# Most informative measurement sites for planarisation length

**Claim.** Oxide is polished across a straight density step of contrast $c$. After the initial step height $z_1$ has been removed, the thickness is most sensitive to the width $s$ of a Gaussian planarisation kernel at distance $s$ on either side of the boundary. With all other parameters known, $N$ readings of noise $q$ at these sites give the minimum standard error

$$\sigma_{\min}=\frac{q\,s\sqrt{2\pi e}}{z_1\,c\,\sqrt N}.$$

## Premises and conventions

1. **Layout.** The raised-area fraction is $\rho_-$ for $x<0$ and $\rho_+=\rho_-+c$ for $x>0$, with $c>0$. Both regions are half-planes, uniform along $y$.
2. **Kernel.** The pad responds to the layout density averaged with the weight
$$w(x,y)=\frac{1}{2\pi s^2}\exp\!\left(-\frac{x^2+y^2}{2s^2}\right).$$
The planarisation length is defined here as $s$, the standard deviation along one axis.
3. **Removal.** The rate is proportional to local pressure (Preston's law), and $K$ is the rate on a blanket film. Raised areas carry the whole load until their height $z_1$ above the recessed areas is gone. Afterwards the surface is locally flat and recedes at $K$.
4. **Time window.** Polishing lasts long enough to remove the step everywhere and ends before the nitride under the raised oxide is exposed.
5. **Readings.** Oxide thickness is read on raised areas at known positions. The errors are independent, with zero mean and standard deviation $q$ at every site.
6. **Small deviation.** The true width is $s+\delta$, where $s$ is a reference value. Thickness is linearised in $\delta$, and estimators are linear in the readings and unbiased.

Notation: $u=x/s$, and

$$\varphi(u)=\frac{e^{-u^2/2}}{\sqrt{2\pi}},\qquad \Phi(u)=\int_{-\infty}^{u}\varphi(v)\,dv=\tfrac12\left[1+\operatorname{erf}\!\left(\tfrac{u}{\sqrt2}\right)\right].$$

## Step 1: effective density

The layout does not depend on $y$, so the $y$ integral of the kernel gives a one-dimensional Gaussian of the same $s$:

$$\rho(x)=\rho_-+c\int_0^\infty \frac{e^{-(x-x')^2/2s^2}}{\sqrt{2\pi}\,s}\,dx'.$$

Substitute $v=(x-x')/s$. The limits become $u$ and $-\infty$, and $dx'=-s\,dv$ reverses them:

$$\rho(x)=\rho_-+c\,\Phi(x/s).$$

## Step 2: thickness after polishing

While the step survives, a raised fraction $\rho$ carries the full load. Its pressure is raised by $1/\rho$, so its rate is $K/\rho$. The step disappears at

$$t_c=\frac{\rho z_1}{K}.$$

For $t\ge t_c$ the oxide removed from a raised area is

$$z_1+K(t-t_c)=z_1+Kt-\rho z_1 .$$

With initial thickness $h_0$ over the raised area, the remaining thickness is

$$h(x)=h_0-z_1-Kt+z_1\left[\rho_-+c\,\Phi(x/s)\right].$$

Since $\rho_-<\rho(x)<\rho_+$, premise 4 holds at every $x$ if

$$\rho_+z_1\le Kt<h_0-z_1+\rho_-z_1 .$$

## Step 3: sensitivity to the width

In $h$, the width enters through $\Phi(x/s)$ alone. By the chain rule, with $\partial(x/s)/\partial s=-x/s^2$,

$$g(x)\equiv\frac{\partial h}{\partial s}=-\frac{z_1c}{s}\,u\,\varphi(u).$$

A wider kernel lowers the oxide on the dense side and raises it on the sparse side. At the boundary $g=0$.

For $u>0$,

$$\frac{d}{du}\left[u\varphi(u)\right]=(1-u^2)\,\varphi(u),$$

because $\varphi'=-u\varphi$. The derivative is positive for $u<1$ and negative for $u>1$, so $u=1$ is the global maximum on this side. Since $|g|$ is even in $u$, the other maximum is at $u=-1$. Hence

$$|g|_{\max}=\frac{z_1c}{s}\,\varphi(1)=\frac{z_1c}{s\sqrt{2\pi e}}\quad\text{at }x=\pm s .$$

## Step 4: minimum standard error

Subtract the thickness predicted for the reference width from each reading. The residuals are

$$r_i=g_i\delta+\varepsilon_i,\qquad g_i=g(x_i).$$

A linear estimator $\hat\delta=\sum_i a_ir_i$ is unbiased when $\sum_i a_ig_i=1$. Its variance is $q^2\sum_i a_i^2$. The Cauchy–Schwarz inequality gives

$$1=\Big(\sum_i a_ig_i\Big)^2\le\sum_i a_i^2\sum_i g_i^2
\quad\Rightarrow\quad
\operatorname{Var}\hat\delta\ge\frac{q^2}{\sum_i g_i^2}.$$

Equality holds for $a_i=g_i/\sum_j g_j^2$, the least-squares estimator. This settles the best use of given sites.

Now choose the sites. Step 3 gives $\sum_i g_i^2\le N|g|_{\max}^2$, with equality when every reading is taken at $x=s$ or $x=-s$. Therefore

$$\boxed{\;\sigma_{\min}=\frac{q}{\sqrt N\,|g|_{\max}}=\frac{q\,s\sqrt{2\pi e}}{z_1c\sqrt N}\;}$$

With all other parameters known, the division of the readings between the two sides does not matter.

## Consequences

**Unknown common offset.** Let $h_0-Kt$ carry an unknown error $\beta$, the same at all sites, so that $r_i=\beta+g_i\delta+\varepsilon_i$. Take $N$ even and put half the readings on each side. Then $\sum_i g_i=0$, and the estimator of step 4 satisfies

$$\sum_i a_i\beta=\beta\,\frac{\sum_i g_i}{\sum_j g_j^2}=0 .$$

It stays unbiased with the same variance, so the equal split retains $\sigma_{\min}$. If all readings are at one of the two sites, $g_i$ is constant and $\beta$ cannot be separated from $\delta$.

**Error in the contrast.** Keep the mean density $(\rho_-+\rho_+)/2$ fixed and let the contrast be $c+dc$ instead of $c$. To first order, the readings at $x=\pm s$ shift by $\pm z_1[\Phi(1)-\tfrac12]\,dc$. A width change shifts them by $\mp z_1c\,\varphi(1)\,\delta/s$. The two patterns are proportional, so these two sites cannot separate them. The resulting bias is

$$\hat\delta_{\rm bias}=-\,s\,\frac{\Phi(1)-\tfrac12}{\varphi(1)}\,\frac{dc}{c}.$$

**Misplaced sites.** The best positions depend on the width being sought. For readings at $x=\pm us$ with $u>0$, the standard error grows by

$$F(u)=\frac{\varphi(1)}{u\,\varphi(u)}=\frac{e^{(u^2-1)/2}}{u}.$$

Here $F(1)=1$, $F'(1)=0$ and $F''(1)=2$, so $F\approx1+(u-1)^2$ to second order. A small error in the prior width therefore has no first-order effect on precision.

## Numerical illustration: trench-isolation oxide

Ellipsometry reads the oxide left above the nitride of the active areas, with noise $q=$ 1 nm per reading. There are $N=$ 16 readings, half on each side of the boundary. The remaining values are assumed parameters of a model wafer:

| Assumed quantity | Value |
|---|---|
| kernel width $s$ | 2 mm |
| initial step height $z_1$ | 500 nm |
| raised fractions $\rho_-$, $\rho_+$ | 0.2, 0.8 |
| initial oxide over active areas $h_0$ | 900 nm |
| blanket rate $K$ | 2.5 nm/s |
| polishing time $t$ | 180 s |

**Time window.** The blanket removal is $Kt=$ 450 nm. It must be at least $\rho_+z_1=$ 400 nm and less than $h_0-z_1+\rho_-z_1=$ 500 nm. Both conditions hold.

**Sites.** The readings belong at $x=\pm$ 2 mm. The predicted thickness is 302 nm on the dense side and 97.6 nm on the sparse side.

**Sensitivity.** With $c=$ 0.6,

$$|g|_{\max}=\frac{z_1c}{s\sqrt{2\pi e}},$$

which is 36.3 nm of oxide per mm of kernel width.

Position $x$ is varied across the boundary in the plot of $g(x)$, with $s=$ 2 mm, $z_1=$ 500 nm and $c=$ 0.6 held fixed. The sensitivity vanishes at the boundary and is largest in magnitude at $x=\pm s$, negative on the dense side and positive on the sparse side.

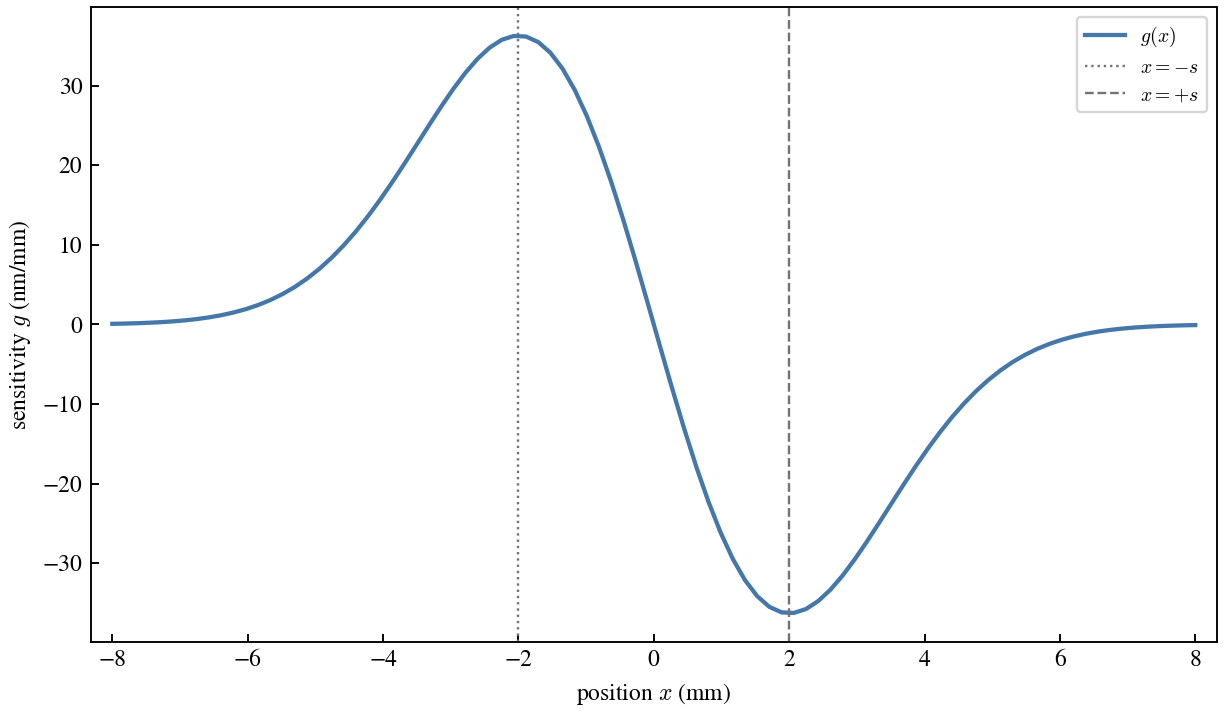

**Standard error.** The boxed formula gives $\sigma_{\min}=$ 6.89 µm, or 0.344 % of $s$.

**Linearisation.** Widen the kernel by one standard error. At $x=+s$ the full expression for $h$ changes by −0.2496 nm, and the linear one by −0.2500 nm.

**Misplacement.** If the sites lie at an assumed $u=$ 1.2, the standard error is multiplied by $F=$ 1.038, which gives 7.15 µm.